# Emission rate into surface polaritons

## System and result

A two-level emitter with transition frequency $\omega_0$ sits in vacuum at a height $z_0>0$ above a medium that fills the half-space $z<0$. Its transition dipole $d$ is real and perpendicular to the surface, and it couples to the field through $-\hat{\mathbf d}\cdot\hat{\mathbf E}$. The medium is nonmagnetic and isotropic, with a local permittivity $\varepsilon(\omega)$. Field and medium start in their ground state. We use SI units, the time dependence $e^{-i\omega t}$ and $k=\omega/c$. In a rate, every function of frequency is evaluated at $\omega_0$. The free-space rate is

$$\Gamma_0=\frac{k^3d^2}{3\pi\hbar\varepsilon_0}. \tag{1}$$

At the transition frequency we write $\varepsilon=-a+i\varepsilon''$ with $a>1$. The low-loss limit means $\varepsilon''\to0^+$ at fixed $a$ and $z_0$, so that $a=|\varepsilon|$. We shall show that in this limit the emitter excites surface polaritons at the rate

$$\frac{\Gamma_{\rm SP}}{\Gamma_0}=\frac{3\pi|\varepsilon|^3}{(|\varepsilon|+1)(|\varepsilon|-1)^{5/2}}\exp\left(-\frac{2kz_0}{\sqrt{|\varepsilon|-1}}\right). \tag{2}$$

The surface wave is called a plasmon polariton when conduction electrons make $\varepsilon$ negative, and a phonon polariton when optical phonons do. Both derivations cover both cases. The first extracts a pole from the classical response of the surface. The second quantises the surface wave and applies the golden rule.

## First derivation: the pole of the reflection coefficient

### The rate as an integral over plane waves

For weak coupling, macroscopic QED expresses the total decay rate through the classical Green tensor, the outgoing solution of $\nabla\times\nabla\times\mathbf G-k^2\varepsilon\,\mathbf G=\mathbf 1\,\delta(\mathbf r-\mathbf r')$:

$$\Gamma=\frac{2k^2d^2}{\hbar\varepsilon_0}\,\mathrm{Im}\,G_{zz}(\mathbf r_0,\mathbf r_0). \tag{3}$$

In free space $G_{zz}=(1+k^{-2}\partial_z^2)\,e^{ikR}/4\pi R$, where $R$ is the distance from the source at $\mathbf r_0$. Weyl's expansion writes the spherical wave as a sum of plane waves with in-plane wave number $K$ and normal wave number $k_z=\sqrt{k^2-K^2}$, the root being positive or positive imaginary. On each plane wave the operator in brackets gives $K^2/k^2$. On the vertical line through the emitter, for $z\neq z_0$,

$$G^{(0)}_{zz}=\frac{i}{4\pi}\int_0^\infty dK\,\frac{K^3}{k^2k_z}\,e^{ik_z|z-z_0|}. \tag{4}$$

The part $K>k$ is real. The part $K<k$ gives $\mathrm{Im}\,G^{(0)}_{zz}=k/6\pi$ as $z\to z_0$, and Eq. (3) then reproduces Eq. (1).

The magnetic field of a vertical dipole is parallel to the surface, so every plane wave in Eq. (4) is p-polarised. Let $r_p$ and $t_p$ be the reflected and transmitted amplitudes of $H$. Continuity of $H$ and of $\varepsilon^{-1}\partial_zH$ requires $1+r_p=t_p$ and $k_z(1-r_p)=k_z't_p/\varepsilon$, whence

$$r_p=\frac{\varepsilon k_z-k_z'}{\varepsilon k_z+k_z'},\qquad k_z'=\sqrt{\varepsilon k^2-K^2},\quad \mathrm{Im}\,k_z'>0. \tag{5}$$

In vacuum $E_z$ is proportional to $KH$ for upward and downward waves alike, so $r_p$ is also the reflection coefficient of $E_z$. Each wave returns to the emitter with the factor $r_pe^{2ik_zz_0}$. Adding the reflected waves to Eq. (4) and dividing by $k/6\pi$ gives

$$\frac{\Gamma}{\Gamma_0}=1+\frac32\,\mathrm{Re}\int_0^\infty dK\,\frac{K^3}{k^3k_z}\,r_p\,e^{2ik_zz_0}. \tag{6}$$

### Propagating and evanescent waves

Split $\Gamma=\Gamma_{\rm rad}+\Gamma_{\rm ev}$, assigning the leading 1 and the range $K<k$ to the first term. There we put $k_z=ku$. In the low-loss limit $k_z'$ is imaginary, so $|r_p|=1$ in this range, and the first term becomes

$$\frac{\Gamma_{\rm rad}}{\Gamma_0}=\frac34\int_0^1du\,(1-u^2)\left|1+r_pe^{2ikz_0u}\right|^2. \tag{7}$$

This is the emission of photons into the upper half-space, with direct and reflected waves interfering at the polar angle $\arccos u$.

For $K>k$ put $k_z=ikq$ and $k_z'=ikp$. Then $K^2=k^2(1+q^2)$ and $K\,dK=k^2q\,dq$, and the factor $1/i$ turns the real part into an imaginary part:

$$\frac{\Gamma_{\rm ev}}{\Gamma_0}=\frac32\int_0^\infty dq\,(1+q^2)\,e^{-2kz_0q}\,\mathrm{Im}\,r_p, \tag{8}$$

$$r_p=\frac{\varepsilon q-p}{\varepsilon q+p},\qquad p=\sqrt{q^2+1-\varepsilon},\quad \mathrm{Re}\,p>0.$$

For real negative $\varepsilon$ this $r_p$ is real wherever it is finite. The low-loss limit of Eq. (8) therefore comes from its singularity.

### The pole

Multiplying numerator and denominator by $\varepsilon q-p$ displays the pole:

$$r_p=\frac{(\varepsilon q-p)^2}{(\varepsilon^2-1)(q^2-q_p^2)},\qquad q_p^2=-\frac1{\varepsilon+1}. \tag{9}$$

To first order in the loss,

$$q_p=q_0\left[1+\frac{i\varepsilon''}{2(a-1)}\right],\qquad q_0=\frac1{\sqrt{a-1}}.$$

Because $a>1$, the pole approaches the path of integration, and because $\varepsilon''>0$, it does so from above. In the limit, $p=aq_0$ at the pole, the numerator of Eq. (9) equals $4a^2q_0^2$, and the residue is

$$C=\frac{2a^2q_0}{a^2-1}.$$

The Sokhotski–Plemelj formula, $\mathrm{Im}\,(q-q_0-i0^+)^{-1}=\pi\delta(q-q_0)$, gives $\mathrm{Im}\,r_p\to\pi C\,\delta(q-q_0)$. The rest of $\mathrm{Im}\,r_p$ vanishes with $\varepsilon''$, and for $z_0>0$ the exponential keeps its integral convergent. With $1+q_0^2=a/(a-1)$, the limit of Eq. (8) is

$$\frac{\Gamma_{\rm SP}}{\Gamma_0}=\frac{3\pi}{2}\,\frac{a}{a-1}\,\frac{2a^2}{(a^2-1)\sqrt{a-1}}\,e^{-2kz_0q_0}=\frac{3\pi a^3\,e^{-2kz_0/\sqrt{a-1}}}{(a+1)(a-1)^{5/2}},$$

which is Eq. (2).

## Second derivation: quantised surface modes

### A lossless medium and its energy

We now give the medium its own dynamics. It has a constant background permittivity $\varepsilon_\infty\ge1$ and an oscillator polarisation $\mathbf P$ obeying $\ddot{\mathbf P}+\omega_T^2\mathbf P=\varepsilon_0\Omega^2\mathbf E$, so that

$$\varepsilon(\omega)=\varepsilon_\infty+\frac{\Omega^2}{\omega_T^2-\omega^2}. \tag{10}$$

A polar crystal with transverse and longitudinal optical frequencies $\omega_T$ and $\omega_L$ has $\Omega^2=\varepsilon_\infty(\omega_L^2-\omega_T^2)$, and a Drude metal has $\omega_T=0$. The function $a(\omega)=-\varepsilon(\omega)$ exceeds 1 in the band $\omega_T<\omega<\omega_S$, where $\omega_S^2=\omega_T^2+\Omega^2/(\varepsilon_\infty+1)$.

Poynting's theorem and the oscillator equation give the density of the conserved energy in the medium,

$$w=\frac{\varepsilon_0\varepsilon_\infty E^2}{2}+\frac{\mu_0H^2}{2}+\frac{\dot P^2+\omega_T^2P^2}{2\varepsilon_0\Omega^2}.$$

From here on $\mathbf E$ and $\mathbf H$ denote complex amplitudes, the real field being $\mathbf Ee^{-i\omega t}+\text{c.c.}$ The time average of $w$ is

$$\bar w=\varepsilon_0\left[\varepsilon_\infty+\frac{\Omega^2(\omega_T^2+\omega^2)}{(\omega_T^2-\omega^2)^2}\right]|\mathbf E|^2+\mu_0|\mathbf H|^2. \tag{11}$$

The bracket equals $d(\omega\varepsilon)/d\omega=\eta-a$, where $\eta=\omega\,d\varepsilon/d\omega>0$. In vacuum the bracket is replaced by 1.

### The bound mode

Seek a wave travelling along $x$ with $\mathbf H=H\hat{\mathbf y}$, where $H=H_0e^{iKx-\kappa_1z}$ above the surface and $H=H_0e^{iKx+\kappa_2z}$ below it. Ampère's law, $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$, gives

$$\mathbf E=\frac{H}{\omega\varepsilon_0}(i\kappa_1,0,-K)\quad(z>0),\qquad \mathbf E=\frac{H}{\omega\varepsilon_0a}(i\kappa_2,0,K)\quad(z<0). \tag{12}$$

Continuity of $E_x$ requires $\kappa_2=a\kappa_1$. The wave equation requires $\kappa_1^2=K^2-k^2$ and $\kappa_2^2=K^2+ak^2$. Together these fix

$$\kappa_1=\frac{k}{\sqrt{a-1}},\qquad \kappa_2=\frac{ak}{\sqrt{a-1}},\qquad K=k\sqrt{\frac a{a-1}}. \tag{13}$$

Since $\omega\,da/d\omega=-\eta$, the logarithmic derivative of $K$ is

$$D\equiv\frac{\omega}{K}\frac{dK}{d\omega}=1+\frac{\eta}{2a(a-1)}. \tag{14}$$

It is positive, so each frequency in the band belongs to one circle of in-plane wave vectors $\mathbf K$. The group velocity is $v_g=\omega/KD$.

### Normalisation

Impose periodic boundary conditions on an area $S$. The energy of a mode is constant and hence equal to its time average. Integrating Eq. (11) over $z$ with the fields (12) gives $U=S\mu_0|H_0|^2L$, with

$$L=\frac1{2\kappa_1}\left[\frac{K^2+\kappa_1^2}{k^2}+1\right]+\frac1{2\kappa_2}\left[(\eta-a)\frac{K^2+\kappa_2^2}{a^2k^2}+1\right].$$

By Eq. (13), $(K^2+\kappa_1^2)/k^2=(a+1)/(a-1)$, and $(K^2+\kappa_2^2)/k^2$ is $a$ times as large. Thus

$$L=\frac1{2\kappa_1}\left[\frac{2a}{a-1}-\frac{2}{a(a-1)}+\frac{\eta(a+1)}{a^2(a-1)}\right]=\frac{a+1}{a\kappa_1}\,D. \tag{15}$$

Each normal mode of this linear, lossless system is a harmonic oscillator. The surface modes contribute $\sum_{\mathbf K}(\mathbf E_{\mathbf K}\hat b_{\mathbf K}+\text{h.c.})$ to the field operator, with $[\hat b_{\mathbf K},\hat b^\dagger_{\mathbf K'}]=\delta_{\mathbf K\mathbf K'}$, provided the amplitude is chosen so that $U=\hbar\omega$. Then $|H_0|^2=\hbar\omega/\mu_0SL$, and at the emitter

$$|E_{\mathbf K,z}(z_0)|^2=\frac{\hbar\omega}{\varepsilon_0SL}\,\frac{K^2}{k^2}\,e^{-2\kappa_1z_0}. \tag{16}$$

### The golden rule

The emitter passes to its ground state and creates one surface quantum, with a matrix element of modulus $d\,|E_{\mathbf K,z}(z_0)|$. This does not depend on the direction of $\mathbf K$, so the sum over modes becomes $(S/2\pi)\int K\,dK$:

$$\Gamma_{\rm SP}=\frac{2\pi d^2}{\hbar^2}\sum_{\mathbf K}|E_{\mathbf K,z}|^2\,\delta(\omega_K-\omega_0)=\frac{d^2S}{\hbar^2}\,|E_{\mathbf K,z}|^2\,\frac{K^2D}{\omega}.$$

On inserting Eqs. (15) and (16), the area $S$ and the factor $D$ both cancel:

$$\Gamma_{\rm SP}=\frac{d^2}{\hbar\varepsilon_0}\,\frac{K^4}{k^2}\,\frac{a\kappa_1}{a+1}\,e^{-2\kappa_1z_0}=\frac{k^3d^2}{\hbar\varepsilon_0}\,\frac{a^3\,e^{-2kz_0/\sqrt{a-1}}}{(a+1)(a-1)^{5/2}}. \tag{17}$$

Division by Eq. (1) gives Eq. (2) again.

The cancellation of $D$ follows from energy transport. The rate contains $L$ and $v_g$ through their product, and this product measures the power carried per unit width. Indeed, integration of the mean Poynting vector gives

$$-2\,\mathrm{Re}\int_{-\infty}^{\infty} E_zH^*\,dz=\frac{K|H_0|^2}{\omega\varepsilon_0}\left(\frac1{\kappa_1}-\frac1{a\kappa_2}\right)=\mu_0|H_0|^2Lv_g.$$

The middle expression contains $a$ but no derivative of it. Dispersion raises the density of modes by the factor $D$ and lowers the squared field per quantum by the same factor.

## What each route assumes

**Shared premises.** Both routes take a point dipole, a flat and sharp interface, a linear, local, isotropic medium, and an initial state without thermal quanta. Both take the coupling to be weak: $\Gamma\ll\omega_0$, and the rate, regarded as a function of the transition frequency, changes little over an interval of width $\Gamma$.

**The pole route** takes Eq. (3) as given, and with it the fluctuation–dissipation relation between vacuum fluctuations and the classical response. It needs the value of $\varepsilon$ at $\omega_0$, but no model of the medium, no energy density and no mode normalisation. Passivity, $\varepsilon''>0$, fixes the side from which the pole approaches the path and thus the sign of the rate. Equations (6) and (8) hold at finite loss. The low-loss premise enters in the last step, where the resonance is replaced by a delta function.

That limit must be taken at fixed height. If instead $z_0\to0$ at fixed $\varepsilon''$, the substitution $t=2kz_0q$ in Eq. (8) moves the weight to large $q$, where $r_p\to(\varepsilon-1)/(\varepsilon+1)$. With $\int_0^\infty t^2e^{-t}dt=2$, the leading term is

$$\frac{\Gamma_{\rm ev}}{\Gamma_0}\simeq\frac{3\varepsilon''}{4|\varepsilon+1|^2(kz_0)^3}. \tag{18}$$

This absorption of the near field grows without bound, whereas Eq. (2) tends to a finite value $F_0$ as $z_0\to0$. The expression (18) equals $F_0$ at the height

$$z_q=\frac1k\left[\frac{3\varepsilon''}{4|\varepsilon+1|^2F_0}\right]^{1/3}. \tag{19}$$

Identifying $\Gamma_{\rm ev}$ with $\Gamma_{\rm SP}$ in an absorbing medium therefore requires $z_0\gg z_q$.

**The mode route** assumes zero loss from the start, since it needs a conserved energy and real mode frequencies. It also needs $\varepsilon(\omega)$ in a neighbourhood of $\omega_0$, supplied here by Eq. (10), and it must count the energy stored in the oscillators, although the slope of $\varepsilon$ drops out at the end. It contains no absorption and so cannot yield Eq. (18). In return it identifies the final state: one bound quantum of wave number $K$, with equal probability for every direction in the plane. The agreement of the two routes shows that the pole term is the rate at which these quanta are created.

## Example: a polar crystal in the mid-infrared

Take an emitter of vacuum wavelength 11 µm above a model polar crystal that stands in for SiC. Its assumed parameters are $\varepsilon_\infty$ = 6.5, $\omega_T/2\pi c$ = 800 cm⁻¹ and $\omega_L/2\pi c$ = 970 cm⁻¹, and the results below are those of this model. The surface band runs from 10.5 to 12.5 µm and contains the emission line.

Equation (10) gives $a$ = 3.99. The mode has $K/k$ = 1.16, $D$ = 4.90 and $v_g/c$ = 0.177. The rate (2) starts from $F_0$ = 7.76 at the surface and falls by a factor $e$ over the distance $1/2\kappa_1$ = 1.51 µm.

To include loss, replace $\omega^2$ by $\omega^2+i\gamma\omega$ in Eq. (10), with an assumed damping $\gamma/2\pi c$ = 4 cm⁻¹. Then $\mathrm{Re}\,\varepsilon$ = −3.99, $\varepsilon''$ = 0.205 and $z_q$ = 0.228 µm. The table gives the lossless rates from Eqs. (2) and (7), the share of decays that create a surface quantum, and the integral (8) evaluated numerically with damping.

| $z_0$ (µm) | $\Gamma_{\rm SP}/\Gamma_0$ | $\Gamma_{\rm rad}/\Gamma_0$ | $\Gamma_{\rm SP}/(\Gamma_{\rm SP}+\Gamma_{\rm rad})$ | $\Gamma_{\rm ev}/\Gamma_0$ with damping |
|---|---|---|---|---|
| 0.1 | 7.26 | 0.581 | 0.926 | 101 |
| 0.5 | 5.58 | 0.429 | 0.929 | 6.51 |
| 1 | 4.01 | 0.255 | 0.940 | 4.09 |
| 2 | 2.07 | 0.0326 | 0.985 | 2.03 |
| 4 | 0.552 | 0.282 | 0.662 | 0.540 |

Without loss, more than half of the decays create a surface phonon polariton at every listed height. With damping, the evanescent rate agrees with Eq. (2) to within 5 percent at the three largest heights. At the smallest height, which lies below $z_q$, near-field absorption makes it more than ten times the polariton rate.

The condition $z_0\gg z_q$ for identifying $\Gamma_{\rm ev}$ with $\Gamma_{\rm SP}$ is seen by plotting the polariton rate (2) and the near-field absorption (18) against height, here at the wavelength 11 µm, with $a$ = 3.99 and, for the absorption, $\varepsilon''$ = 0.205. The two curves cross close to $z_q$ = 0.228 µm: below it the absorption, which grows as $z_0^{-3}$, takes over, and well above it the polariton rate dominates over the range shown. The points are the tabulated values of the integral (8) with damping, and they lie close to the sum of the two curves.

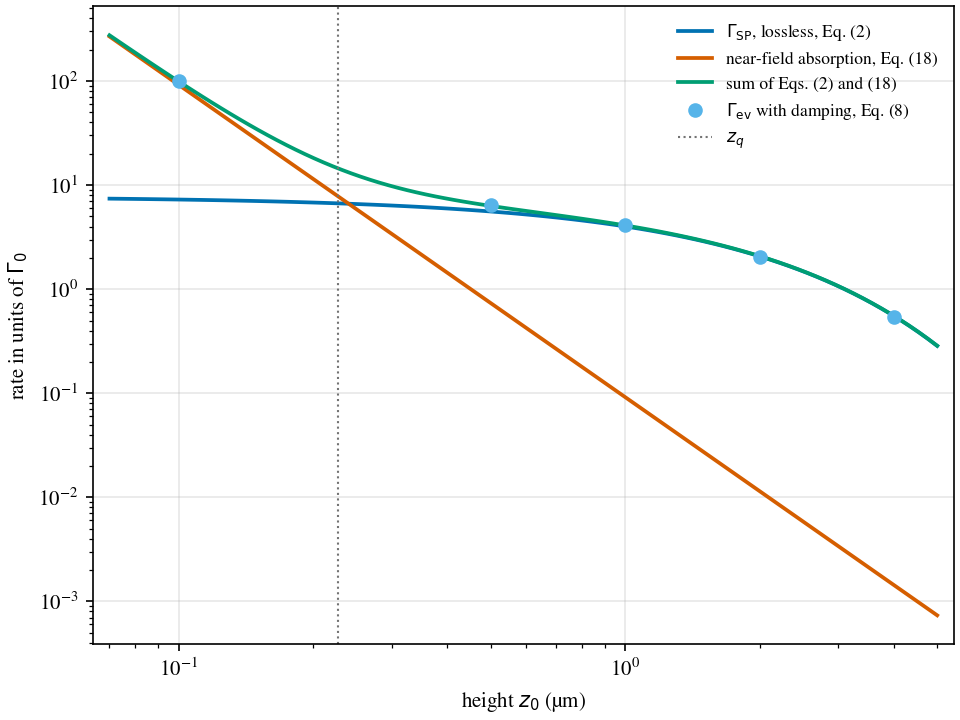

